# HEMT cutoff frequency with access resistances and output conductance: which term takes over in which limit?

## Question

I am modelling an AlGaN/GaN HEMT with regrown contacts by its small-signal equivalent circuit, and I want to understand the expression

$$\frac{1}{2\pi f_T}=\frac{C_{gs}+C_{gd}}{g_m}\left[1+(R_s+R_d)g_{ds}\right]+C_{gd}(R_s+R_d).$$

Why does it contain the sum $R_s+R_d$ and no source-degeneration factor $1+g_mR_s$? What happens when each element is made small or large, and where are the crossovers? Is this $f_T$ the frequency at which the current gain equals one? And how much do I gain from a better contact or a shorter gate?

## Answer

Your expression follows from the term of first order in frequency in $1/h_{21}$, where $h_{21}$ is the short-circuit current gain. It defines $f_T$ as the frequency at which the low-frequency $1/f$ asymptote of $|h_{21}|$ reaches one. The frequency $f_1$ at which $|h_{21}|$ itself equals one is a different quantity, and both come from the same circuit.

### 1. The circuit and its current gain

The intrinsic transistor has three nodes, joined in pairs by $C_{gs}$, $C_{gd}$ and $C_{ds}$. A conductance $g_{ds}$ and a current source $g_mv_{gs}$ connect drain to source, with $v_{gs}$ and $v_{ds}$ measured between intrinsic nodes. The resistance $R_s$ joins the intrinsic source to ground, while $R_d$ and $R_g$ join the intrinsic drain and gate to their terminals.

All results below rest on these premises: the elements are lumped, linear, positive and independent of frequency, and the circuit contains no others. Signals vary as $e^{st}$ with $s=j\omega$ and $\omega=2\pi f$. Currents count as positive into the terminals, and $h_{21}=i_d/i_g$ with the drain terminal at signal ground.

Write $C_g=C_{gs}+C_{gd}$ and $R=R_s+R_d$. The intrinsic admittance matrix is

$$Y=\begin{pmatrix}sC_g&-sC_{gd}\\ g_m-sC_{gd}&g_{ds}+s(C_{gd}+C_{ds})\end{pmatrix}.$$

Its determinant is $\Delta=sA+s^2B$, with

$$A=C_gg_{ds}+g_mC_{gd},\qquad B=C_{gs}C_{gd}+C_gC_{ds}.$$

The series resistances add to the impedance matrix:

$$Z=Y^{-1}+\begin{pmatrix}R_g+R_s&R_s\\ R_s&R\end{pmatrix}.$$

Thus $Z_{21}=R_s-Y_{21}/\Delta$ and $Z_{22}=R+Y_{11}/\Delta$. The shorted output imposes $Z_{21}i_g+Z_{22}i_d=0$, which gives

$$h_{21}=\frac{g_m-s(C_{gd}+R_sA)-s^2R_sB}{s(C_g+RA)+s^2RB}.\tag{1}$$

The gate resistance has dropped out, because it appears in neither $Z_{21}$ nor $Z_{22}$. Expanding at low frequency gives $1/h_{21}=s\tau+O(s^2)$, where

$$\tau\equiv\frac{1}{2\pi f_T}=\frac{C_g+RA}{g_m}=\frac{C_g}{g_m}(1+Rg_{ds})+RC_{gd}.\tag{2}$$

This is your expression.

### 2. Why the sum appears and the degeneration factor does not

The gate current is $sQ$, with $Q$ the signal charge on the gate, so $\tau$ is the low-frequency limit of $Q/i_d$. To zeroth order in $s$ the same current flows through both access resistances, and $v_{ds}=-Ri_d$. Inserting this in $i_d=g_mv_{gs}+g_{ds}v_{ds}$ gives

$$i_d=\frac{g_mv_{gs}}{N},\qquad N\equiv1+Rg_{ds}.$$

The gate charge is

$$Q=C_{gs}v_{gs}+C_{gd}(v_{gs}-v_{ds})=C_gv_{gs}+RC_{gd}\,i_d,$$

and dividing by $i_d$ reproduces (2). Both corrections come from the swing of $v_{ds}$, which depends on the sum $R$. That swing reduces the current through $g_{ds}$, and it draws extra charge onto $C_{gd}$, which is the Miller term $RC_{gd}$.

The voltage at the gate terminal is $v_g=v_{gs}+R_si_d$ to the same order. The transconductance and input capacitance seen from the terminals are therefore

$$\frac{i_d}{v_g}=\frac{g_m}{N+g_mR_s},\qquad \frac{Q}{v_g}=\frac{C_g+RA}{N+g_mR_s}.$$

Degeneration divides both by the same factor, and it cancels in their ratio. The $g_m$ in (2) is the intrinsic one.

### 3. Dimensional analysis

The gain (1) is a dimensionless function of eight quantities: seven elements and the frequency. Their dimensions are built from two independent ones, conductance and time, so by Buckingham's theorem six groups suffice. With the intrinsic delay $\tau_0=C_g/g_m$ and $f_0=1/(2\pi\tau_0)$, take $f/f_0$ and

$$r=g_mR,\quad k=\frac{C_{gd}}{C_g},\quad d=\frac{g_{ds}}{g_m},\quad \sigma=\frac{R_s}{R},\quad m=\frac{C_{ds}}{C_g}.$$

Both $k$ and $\sigma$ lie between 0 and 1, and $1/d$ is the intrinsic voltage gain. Equation (2) becomes

$$f_T=\frac{f_0}{1+p},\qquad p=r(k+d).\tag{3}$$

The five circuit groups collapse into the single number $p$, which contains neither $\sigma$ nor $m$. A transistor with $g_mR$ of order one therefore keeps $f_T$ close to $f_0$ if $k+d$ is small.

Two scaling laws follow. Multiplying all capacitances by a common factor leaves the five groups unchanged and multiplies $\tau$ by that factor. Multiplying all conductances by a factor, while dividing the resistances by it, leaves the groups unchanged and divides $\tau$ by it. A change of gate width that scales capacitances and conductances alike does both at once, so it leaves $f_T$ and $f_1$ unchanged.

### 4. A model AlGaN/GaN device

Take a gate of width $W$ = 50 µm and length $L$ = 50 nm. The access regions between the gate and the regrown contacts have lengths $L_s$ = 300 nm and $L_d$ = 700 nm. The model sets

$$g_m=Wc_av,\qquad C_{gs}=W(c_aL+c_s),\qquad R_{s,d}=\frac{\rho_c+R_\square L_{s,d}}{W}.$$

Every value in the following table is assumed, so all numerical results belong to this model.

| Assumed parameter | Value |
|---|---|
| Gate capacitance per area $c_a$ | 8 fF/µm² |
| Effective electron velocity $v$ | 150 nm/ps |
| Source-side fringe capacitance $c_s$ | 0.15 fF/µm |
| $C_{gd}/W$ | 0.1 fF/µm |
| $C_{ds}/W$ | 0.15 fF/µm |
| $g_{ds}/W$ | 0.12 S/mm |
| Regrown contact, metal to channel, $\rho_c$ | 0.1 Ω·mm |
| Access sheet resistance $R_\square$ | 300 Ω per square |

The conductances are $g_m$ = 60 mS and $g_{ds}$ = 6 mS. The capacitances are $C_{gs}$ = 27.5 fF, $C_{gd}$ = 5 fF and $C_{ds}$ = 7.50 fF, and the resistances are $R_s$ = 3.80 Ω and $R_d$ = 6.20 Ω. The groups are $r$ = 0.600, $k$ = 0.154, $d$ = 0.100, $\sigma$ = 0.380 and $m$ = 0.231, giving $p$ = 0.152.

The delay consists of 0.542 ps from $\tau_0$, 0.0325 ps from the output conductance and 0.0500 ps from the Miller term. The total of 0.624 ps lowers the cutoff from $f_0$ = 294 GHz to **$f_T$ = 255 GHz**.

### 5. Each element small and large

Let $X$ be any one of $R$, $g_{ds}$, $C_{gd}$, $C_{gs}$ and $1/g_m$, with the other four held fixed. Equation (2) is a constant plus a term linear in $X$:

$$\tau=\tau_X(1+u),\qquad u=X/X_*.$$

Here $\tau_X$ is the delay at $X=0$, and the crossover value $X_*$ is $\tau_X$ divided by the slope $\partial\tau/\partial X$. The geometric series gives both regimes:

$$f_T=\frac{1-u+O(u^2)}{2\pi\tau_X}\quad(u\ll1),\qquad f_T=\frac{1-u^{-1}+O(u^{-2})}{2\pi\tau_Xu}\quad(u\gg1).\tag{4}$$

Since $(1-u)(1+u)=1-u^2$, the first form with its leading correction is low by the fraction $u^2$. The second is low by the fraction $u^{-2}$. The two uncorrected asymptotes meet at $u=1$, where $f_T$ is half their common value. The logarithmic sensitivity is

$$S_X=-\frac{\partial\ln f_T}{\partial\ln X}=\frac{u}{1+u}.$$

| $X$ | $\tau_X$ | $X_*$ | Model $X_*$ | Model $u$ | Model $S_X$ |
|---|---|---|---|---|---|
| $R$ | $\tau_0$ | $1/(g_{ds}+kg_m)$ | 65.7 Ω | 0.152 | 0.132 |
| $g_{ds}$ | $\tau_0+RC_{gd}$ | $(1+rk)/R$ | 109 mS | 0.0549 | 0.0521 |
| $C_{gd}$ | $NC_{gs}/g_m$ | $NC_{gs}/(N+r)$ | 17.6 fF | 0.285 | 0.222 |
| $C_{gs}$ | $(N+r)C_{gd}/g_m$ | $(N+r)C_{gd}/N$ | 7.83 fF | 3.51 | 0.778 |
| $1/g_m$ | $RC_{gd}$ | $kR/N$ | 1.45 Ω | 11.5 | 0.920 |

Differentiating the two scaling laws of section 3 gives two sum rules for the last column:

$$S_{C_{gs}}+S_{C_{gd}}=1,\qquad S_R+S_{1/g_m}-S_{g_{ds}}=1.$$

**Access resistance.** Here $u=p$, and the small and large regimes are

$$f_T\simeq f_0\left[1-R(g_{ds}+kg_m)\right],\qquad f_T\simeq\frac{1-1/p}{2\pi R\,(C_{gd}+dC_g)}.$$

At large $R$ the delay is that of $R$ charging the effective capacitance $C_{gd}+dC_g$. The model is on the small side of the crossover, which lies at $RW$ = 3.28 Ω·mm, against its own 0.500 Ω·mm.

**Output conductance.** The small and large regimes are

$$f_T\simeq\frac{f_0}{1+rk}\left(1-\frac{rd}{1+rk}\right),\qquad f_T\simeq\frac{f_0}{rd}\left(1-\frac{1+rk}{rd}\right).$$

The conductance enters through the product $rd=Rg_{ds}$, so it has no effect on $f_T$ at $R=0$, where the short circuit holds $v_{ds}$ at zero. There are two thresholds. At $d=k$ its delay equals the Miller delay, and the model, with $d<k$, has the larger Miller term. At $d=k+1/r$ its delay equals all the rest. In the model that takes $d$ = 1.82, an intrinsic voltage gain below one.

**Transconductance.** Small $g_m$ means large $u$. With $g_*=N/(kR)$, the regimes of small and large $g_m$ are

$$f_T\simeq\frac{g_m}{2\pi NC_g}\left(1-\frac{g_m}{g_*}\right),\qquad f_T\simeq\frac{1}{2\pi RC_{gd}}\left(1-\frac{g_*}{g_m}\right).$$

The other terms of (2) are positive, so $1/(2\pi RC_{gd})$ is an upper bound on $f_T$ for any $g_m$. In the model this bound is 3.18 THz and $g_*$ = 689 mS, which puts the device in the regime where $f_T$ grows nearly in proportion to $g_m$.

**Gate capacitances.** Equation (2) can be rearranged as

$$g_m\tau=NC_{gs}+(N+r)C_{gd}.$$

An increment of $C_{gd}$ thus costs $1+r/N$ times as much delay as the same increment of $C_{gs}$, a factor of 1.57 in the model. The two values of $u$ are reciprocal, so the small regime of one capacitance in (4) is the large regime of the other.

### 6. Small and large frequency, and the true unity-gain point

The groups $\sigma$ and $m$ return at the next order in frequency. Define

$$x=\frac{f}{f_T},\quad q=\frac{B}{C_g^2}=k(1-k)+m,\quad \alpha=\frac{k+\sigma p}{1+p},\quad \beta=\frac{rq}{(1+p)^2}.$$

Substituting $s=jx/\tau$ in (1) gives, with no expansion,

$$h_{21}=\frac{1-j\alpha x+\sigma\beta x^2}{jx(1+j\beta x)},\qquad |h_{21}|^2=\frac{1+(\alpha^2+2\sigma\beta)x^2+\sigma^2\beta^2x^4}{x^2(1+\beta^2x^2)}.\tag{5}$$

**Low frequency.** Expanding the square root of (5),

$$f\,|h_{21}|=f_T\left[1+\tfrac12(\alpha^2+2\sigma\beta-\beta^2)x^2+O(x^4)\right].$$

The model has $\alpha$ = 0.184 and $\beta$ = 0.163. A $1/f$ extrapolation from 40 GHz then overestimates $f_T$ by 0.16 %.

**High frequency.** The denominator of (5) has a corner at $x=1/\beta$, which is 1.56 THz in the model. For $x\to\infty$,

$$h_{21}=-\sigma+j\,\frac{\alpha-\sigma}{\beta x}+O(x^{-2}).$$

In this limit the capacitors tie the three intrinsic nodes together, and the gate current divides between $R_s$ and $R_d$. The fraction $\sigma$ leaves through the drain.

**Unity gain.** Setting $|h_{21}|=1$ and writing $D=1-\alpha^2-2\sigma\beta$ gives

$$\beta^2(1-\sigma^2)x^4+Dx^2-1=0.\tag{6}$$

The two roots for $x^2$ have a negative product, so one of them is positive:

$$x_1\equiv\frac{f_1}{f_T}=\left[\frac{2}{D+\sqrt{D^2+4\beta^2(1-\sigma^2)}}\right]^{1/2}.\tag{7}$$

For small $\alpha$ and $\beta$ this gives $x_1^{-2}=D+\beta^2(1-\sigma^2)$ through second order, and hence

$$x_1\simeq1+\sigma\beta+\tfrac12\alpha^2+\tfrac12(4\sigma^2-1)\beta^2.\tag{8}$$

For the model, (7) gives $x_1$ = 1.0730 and (8) gives 1.0732. The gain reaches one at **$f_1$ = 274 GHz**, which is 7.3 % above $f_T$.

**Dependence on the total resistance.** Hold $\sigma$ fixed. The quantity $\alpha$ is a weighted mean that moves from $k$ to $\sigma$ as $R$ grows, passing the midpoint at $p=1$. The quantity $\beta$ is proportional to $p/(1+p)^2$, so it peaks at $p=1$ and vanishes at both ends. At either end the $\beta^2$ term of (6) is of second order, and $x_1=D^{-1/2}$ through first order.

For small $R$, insert $\alpha\simeq k+(\sigma-k)p$ and $\beta\simeq rq$:

$$x_1\simeq\frac{1}{\sqrt{1-k^2}}\left[1+r\,\frac{k(\sigma-k)(k+d)+\sigma q}{1-k^2}\right].$$

For large $R$, insert $\alpha\simeq\sigma-(\sigma-k)/p$ and $\beta\simeq q/[(k+d)p]$:

$$x_1\simeq\frac{1}{\sqrt{1-\sigma^2}}\left[1+\frac{\sigma}{(1-\sigma^2)\,p}\left(\frac{q}{k+d}+k-\sigma\right)\right].$$

The two limiting values in the model are 1.012 and 1.081. Thus $f_1$ follows the same power of $R$ as $f_T$ at both ends, with a different prefactor. Taking $g_m$ or $g_{ds}$ to infinity also sends $\alpha\to\sigma$ and $\beta\to0$, so $x_1$ again tends to $(1-\sigma^2)^{-1/2}$.

**Dependence on the split.** Moving resistance from drain to source at fixed $R$ leaves $f_T$ unchanged. It lowers both $D$ and $1-\sigma^2$, so by (7) it raises $f_1$. In the model $x_1$ runs from 0.9958 as $\sigma\to0$ to 1.288 as $\sigma\to1$. The true crossing can therefore lie on either side of $f_T$.

**Dependence on the drain-source capacitance.** This element changes neither $f_T$ nor $\alpha$, and it adds $rm/(1+p)^2$ to $\beta$. While (8) applies and $\beta\ll\sigma$, its leading effect is to raise $x_1$ by $\sigma rm/(1+p)^2$.

For large $\beta$, put $z=\beta x^2$ in (6):

$$(1-\sigma^2)z^2-2\sigma z-1=-\frac{(1-\alpha^2)z}{\beta}.$$

The left side vanishes at $z_0=1/(1-\sigma)$ and has slope 2 there, so $z\simeq z_0[1-(1-\alpha^2)/(2\beta)]$. With $\beta\tau^2=RB/g_m$ this gives

$$f_1\simeq\frac{1}{2\pi}\sqrt{\frac{g_m}{R_dB}}\left(1-\frac{1-\alpha^2}{4\beta}\right).$$

Here $f_1$ falls as $C_{ds}^{-1/2}$ while $f_T$ stays fixed. At $\beta=1$ the corner of (5) has come down to $f_T$. This requires $m=(1+p)^2/r-k(1-k)$, or $C_{ds}$ = 67.7 fF in the model, which is 9.0 times the assumed value.

### 7. What a better contact gives

The total resistance obeys $RW=2\rho_c+R_\square(L_s+L_d)$. The contacts contribute more than the access regions when $L_s+L_d<2\rho_c/R_\square$, a length of 667 nm in the model. Its access regions together are longer than this, so they supply the larger share of $R$.

Compare the regrown contact with a poorer one, assumed to have $\rho_c$ = 0.5 Ω·mm, and with an ideal one, keeping everything else fixed:

| Contact | $\rho_c$ (Ω·mm) | $p$ | $f_T$ (GHz) |
|---|---|---|---|
| Poorer | 0.5 | 0.396 | 210 |
| Regrown | 0.1 | 0.152 | 255 |
| Ideal | 0 | 0.0914 | 269 |

Going from the poorer contact to the regrown one raises $f_T$ by 21 %. Removing the remaining contact resistance would add 5.6 %. The crossover $p=1$ would be reached at $\rho_c$ = 1.49 Ω·mm.

### 8. What a shorter gate gives

Keep $c_a$, $v$, $c_s$, $C_{gd}$ and $R$ independent of $L$, so that $g_m$ and $r$ are constant. The capacitances that do not shrink with the gate define a length

$$L_p=\frac{c_s+C_{gd}/W}{c_a},\qquad \tau_0=\frac{L+L_p}{v},$$

with $L_p$ = 31.2 nm in the model. The short-gate limit depends on what is assumed for $g_{ds}$.

**Constant output conductance.** Equation (2) becomes

$$\tau=\frac{N}{v}(L+L_*),\qquad L_*=L_p+\frac{vRC_{gd}}{N}.$$

This has the form treated in (4), with $u=L/L_*$. For long and short gates respectively,

$$f_T\simeq\frac{v}{2\pi NL}\left(1-\frac{L_*}{L}\right),\qquad f_T\simeq\frac{v}{2\pi NL_*}\left(1-\frac{L}{L_*}\right).$$

The crossover is at $L_*$ = 38.3 nm, and the short-gate limit is 588 GHz. The inverse slope of $\tau$ against $L$ is $v/N$ = 142 nm/ps, lower than the velocity $v$ put into the model. Halving the gate length gives 356 GHz, a gain of 39 %, which exceeds the gain from an ideal contact.

**Output conductance that grows as the gate shrinks.** Assume instead $d=\lambda/L$ at every length, with $\lambda$ = 5 nm chosen to match the device of section 4. Then

$$v\tau=L+L_0+\frac{r\lambda L_p}{L},\qquad L_0=L_p+r\lambda+vRC_{gd}.$$

The long-gate and short-gate regimes are now

$$f_T\simeq\frac{v}{2\pi L}\left(1-\frac{L_0}{L}\right),\qquad f_T\simeq\frac{vL}{2\pi r\lambda L_p}\left(1-\frac{L_0L}{r\lambda L_p}\right),$$

with $L_0$ = 41.8 nm. The cutoff vanishes at both ends and has a maximum between them. Setting $\partial\tau/\partial L=0$ gives

$$L_{\rm opt}=\sqrt{r\lambda L_p},\qquad \tau_{\min}=\frac{\left(\sqrt{L_p}+\sqrt{r\lambda}\right)^2}{v}+RC_{gd}.$$

In the model the optimum is at 9.68 nm, where $f_T$ = 391 GHz. For small $R$,

$$\tau_{\min}=\frac{L_p}{v}\left[1+2\sqrt{\frac{g_mR\lambda}{L_p}}+O(R)\right].$$

At a fixed gate length the access resistance adds a delay proportional to $R$. When the gate length is optimised under this law for $g_{ds}$, both the best length and the leading added delay scale as $\sqrt{R}$.

The cutoff frequency $f_T$ is plotted against gate length for both laws of the output conductance, with $g_m$ = 60 mS and $R$ = 10 Ω held fixed, together with the intrinsic $f_0$. The curves for the two laws cross at the model device, $L$ = 50 nm, and for longer gates both stay close to $f_0$ and approach a $1/L$ decline. Below $L_*$ the cutoff with constant $g_{ds}$ levels off towards 588 GHz, whereas with $d=\lambda/L$ it peaks at 391 GHz at $L_{\rm opt}$ and then falls.

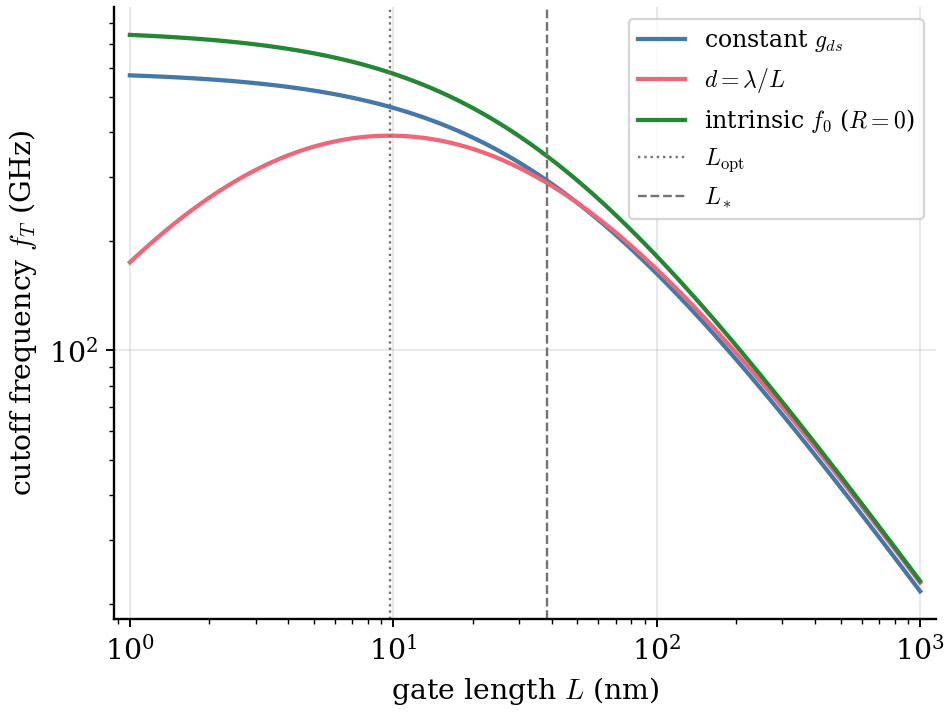

